**Subject: Energy window for your scan: 0.26 to 0.39 eV**

Hi Nokuthula,

Set the scan from 0.26 to 0.39 eV. The excitation you want has to lie in there, and the static susceptibility you already have, $\chi = 31\ \mu_B^2/\text{eV}$, is enough to say so. You don't need to know the Hund's coupling $J_H$ first.

The figure shows why. It is calculated for your model: a single cubic ion with four electrons in its three $t_{2g}$ orbitals, at zero temperature. A weak field holds a small moment, then vanishes suddenly at $t=0$. Your ion is the salmon curve.

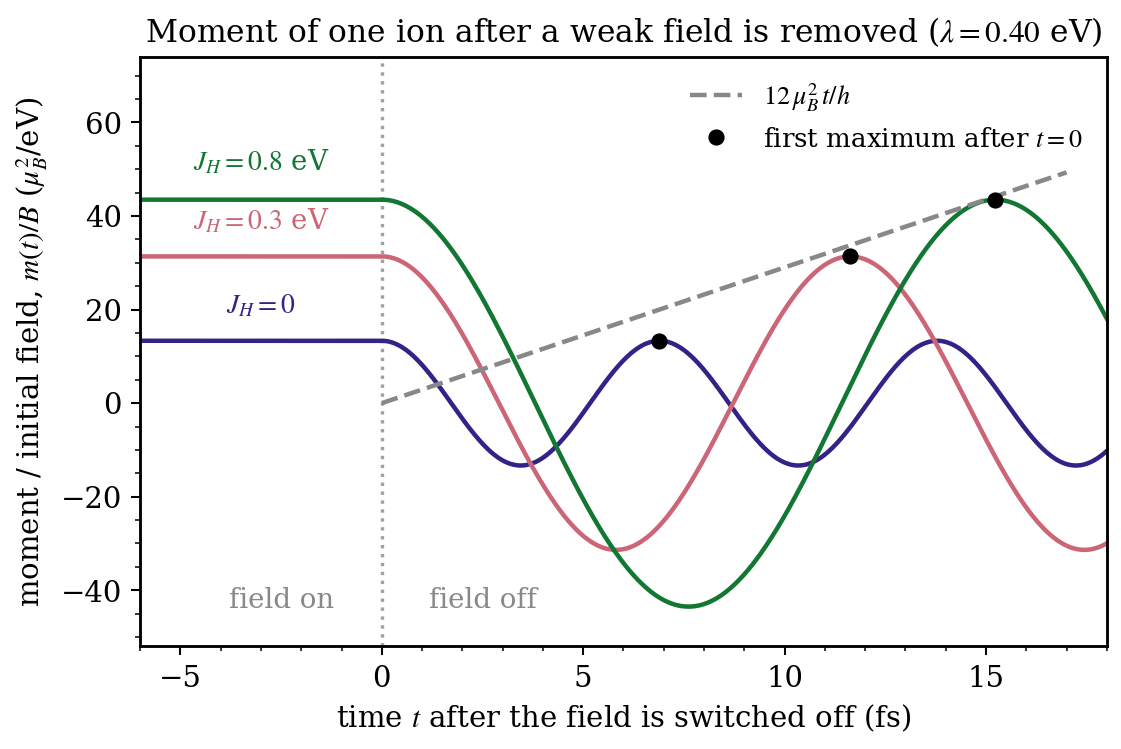

## One gap, two measurements

Left of the dotted line is what a magnetometer sees: a constant moment, whose height is $\chi$. The ion has no moment of its own. The field creates one by mixing a little of an excited level into the ground state, and the smaller the energy gap $\Delta$ to that level, the easier the mixing.

Right of the line, the mixture is left to itself. Its two parts run out of step at a rate set by the same gap, so the moment swings with period $T = h/\Delta$. In the lab you would find $\Delta$ as the energy of a line in a spectrum, not by timing femtosecond swings, but the information is the same.

So a tall plateau should go with a slow swing, and the three black dots show that it does. Each dot sits one full period after switch-off, at the height of its own plateau.

## Where the window comes from

The dots don't lie exactly on the dashed line, and what is missing tells you about the ground state. That state is a blend of a part with total spin 1 and a part with total spin 0, and only the spin-1 part responds to the field. Calling its share $w$,

$$\chi = \frac{12\,w\,\mu_B^2}{\Delta} = 12\,w\,\mu_B^2\,\frac{T}{h}.$$

The dashed line is the case $w=1$. For any dot, divide its height by the height of the line directly above it, and you have $w$.

Try it on the dark blue dot, where $J_H=0$. You should get about two thirds. That is the smallest share this model allows, whatever the strength of the spin-orbit coupling $\lambda$: Hund's coupling favours parallel spins, so switching it on only raises $w$. You can see the dots close in on the line as $J_H$ grows.

With $w$ confined between $2/3$ and 1, the gap is confined too:

$$\frac{8\,\mu_B^2}{\chi} \le \Delta < \frac{12\,\mu_B^2}{\chi}.$$

For $\chi = 31\ \mu_B^2/\text{eV}$ the ends are $8/31 = 0.26$ eV and $12/31 = 0.39$ eV.

If you want to start close to the line itself, read the time below the salmon dot and divide $h = 4.14$ eV fs by it. The result falls in the upper third of the window, as it should for a dot so near the dashed line.

Please don't carry these numbers over to a real compound. The model leaves out the $e_g$ orbitals, and they matter: with the same $\lambda$ and $J_H$, and a cubic splitting of 3 to 4 eV, including them moves the gap to about 0.46–0.50 eV and lowers $\chi$ to about 18–21 $\mu_B^2/\text{eV}$. For the model run, though, the window is safe.

Best,
Matteo